\paragraph{Problem.}
Model exfoliated graphene on SiO$_2$ as noninteracting Dirac electrons at zero temperature, with two valleys, two spins, no Zeeman splitting and an assumed velocity $v_F=1.0 \times 10^{6}$~m/s. A field $B=9$~T points along $+z$. The oxide has thickness $t=300$~nm and an assumed relative permittivity $\varepsilon_r=4$. Take the excess electron density as $n=\varepsilon_0\varepsilon_rV_g/(et)$, with $e>0$ and the gate voltage $V_g$ measured from neutrality. Find the two lowest positive Landau energies, the Hall sequence, and the Hall resistance at $V_g=20$~V.

\paragraph{Solution: why a square root?}
With sublattice Pauli matrices $s_i$ and $\boldsymbol\pi=\mathbf p+e\mathbf A$, the valley Hamiltonians are $H_\pm=v_F(\pm\pi_xs_x+\pi_ys_y)$. Define $\ell=\sqrt{\hbar/eB}=8.55$~nm. Since $[\pi_x,\pi_y]=-i\hbar eB$, the operator $a=\ell(\pi_x-i\pi_y)/(\sqrt2\hbar)$ obeys $[a,a^\dagger]=1$, and
\begin{equation}
H_+=\frac{\sqrt2\hbar v_F}{\ell}\begin{pmatrix}0&a\\a^\dagger&0\end{pmatrix}.
\end{equation}
For oscillator states $|m\rangle$ with $m\ge1$, the spinors $(|m-1\rangle,\pm|m\rangle)/\sqrt2$ give this matrix the eigenvalues $\pm\sqrt m$. The remaining spinor, $(0,|0\rangle)$, gives zero and has no partner. Because $H_-=-s_xH_+s_x$, both valleys have the spectrum
\begin{equation}
E_N=\operatorname{sgn}(N)\,v_F\sqrt{2e\hbar B|N|},\qquad N=0,\pm1,\pm2,\dots
\end{equation}
The model gives $E_1=109$~meV and $E_2=154$~meV.

\paragraph{How many states per level?}
In the gauge $\mathbf A=(0,Bx,0)$, a state with $p_y=\hbar k$ is centred at $x=-k\ell^2$. A periodic length $L_y$ spaces $k$ by $2\pi/L_y$, giving $1/(2\pi\ell^2)$ centres per area. With spin and valley, each level, including $N=0$, holds
\begin{equation}
D=\frac{4eB}{h}=8.70 \times 10^{11}\ \mathrm{cm^{-2}}.
\end{equation}

\paragraph{What sets the step height?}
A weak electric field $\mathcal E$ along $x$ adds $e\mathcal Ex$ to the Hamiltonian. Substituting $x=x'-k\ell^2$ moves all dependence on $k$ into the term $-e\mathcal Ek\ell^2$. Each state therefore drifts at $v_y=\hbar^{-1}\partial E/\partial k=-\mathcal E/B$ and stays bound in $x$, so $\sigma_{xx}=0$. With the convention $\sigma_H=j_y/\mathcal E=\sigma_{yx}=-\sigma_{xy}$, filling one level adds $eD/B=4e^2/h$ to $\sigma_H$.

\paragraph{Where does the half come from?}
The identity $s_zH_\pm s_z=-H_\pm$ pairs opposite energies. Take neutrality as half filling under a symmetric energy cutoff: the negative levels are full and the zero level is half full. Take the Hall response to share this electron--hole symmetry, so that reversing the Fermi energy reverses $\sigma_H$. The gaps adjoining $N=0$ then have opposite values differing by $4e^2/h$, namely $\pm2e^2/h$. With levels filled through $N$,
\begin{equation}
n=D\left(N+\tfrac12\right),\qquad
\sigma_H=\frac{4e^2}{h}\left(N+\tfrac12\right),
\end{equation}
which gives $\pm2,\pm6,\pm10,\dots$ in units of $e^2/h$.

\paragraph{Why plateaus in gate voltage?}
In the clean model each gap corresponds to a single density, so a plateau needs a further premise. Assume that disorder broadens each level symmetrically without overlap, localises its states except at the centre, and preserves the Hall current of a full level. Filling localised states leaves $\sigma_H$ unchanged, so the steps occur at $n=ND$. Plateau $N$ spans $N<V_g/\Delta V<N+1$, where
\begin{equation}
\Delta V=\frac{eDt}{\varepsilon_0\varepsilon_r}=11.8\ \mathrm{V}.
\end{equation}

\paragraph{Which plateau?}
At $V_g=20$~V the density is $n=1.47 \times 10^{12}\ \mathrm{cm^{-2}}$, so $n/D=1.69$ and $N=1$. This plateau of the model extends from $11.8$~V to $23.6$~V. Inverting the conductivity tensor with $\sigma_{xx}=0$ gives the Hall resistance
\begin{equation}
\rho_{xy}=\frac1{\sigma_H}=\frac{h}{6e^2}=4302\ \Omega.
\end{equation}

The Hall conductivity $\sigma_H$, in units of $e^2/h$, is plotted against gate voltage for $B=9$~T, $t=300$~nm and $\varepsilon_r=4$. It rises by $4e^2/h$ every 11.8~V and meets the straight line $ne/B$ at the middle of each plateau, where the levels through $N$ are exactly full. The step of the zero level is centred on neutrality, so there is no plateau at $\sigma_H=0$, and the marked voltage $V_g=20$~V lies on the plateau at $6e^2/h$.

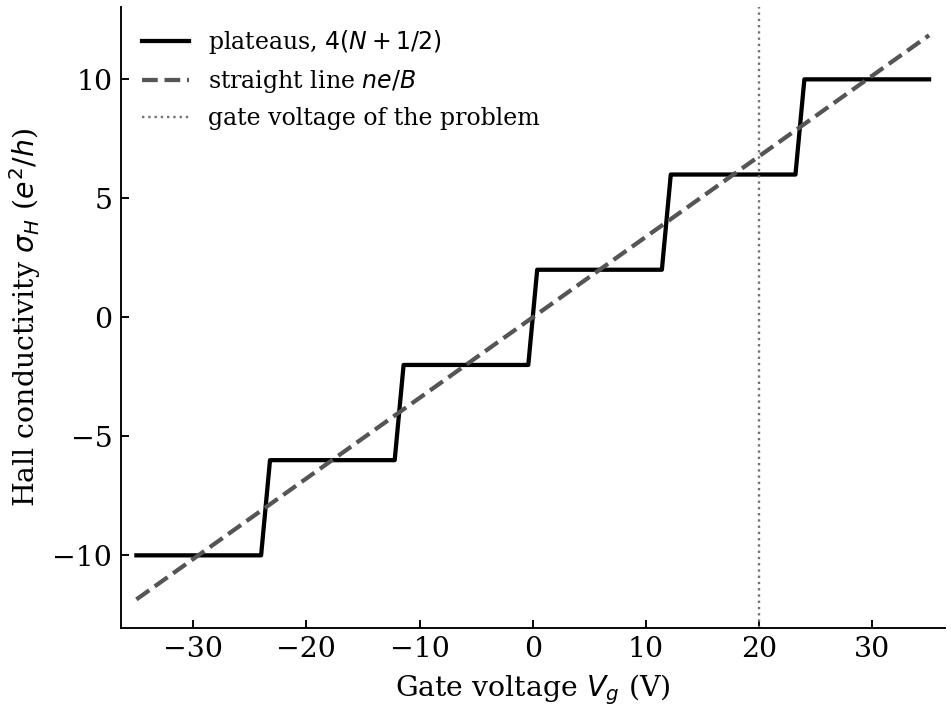

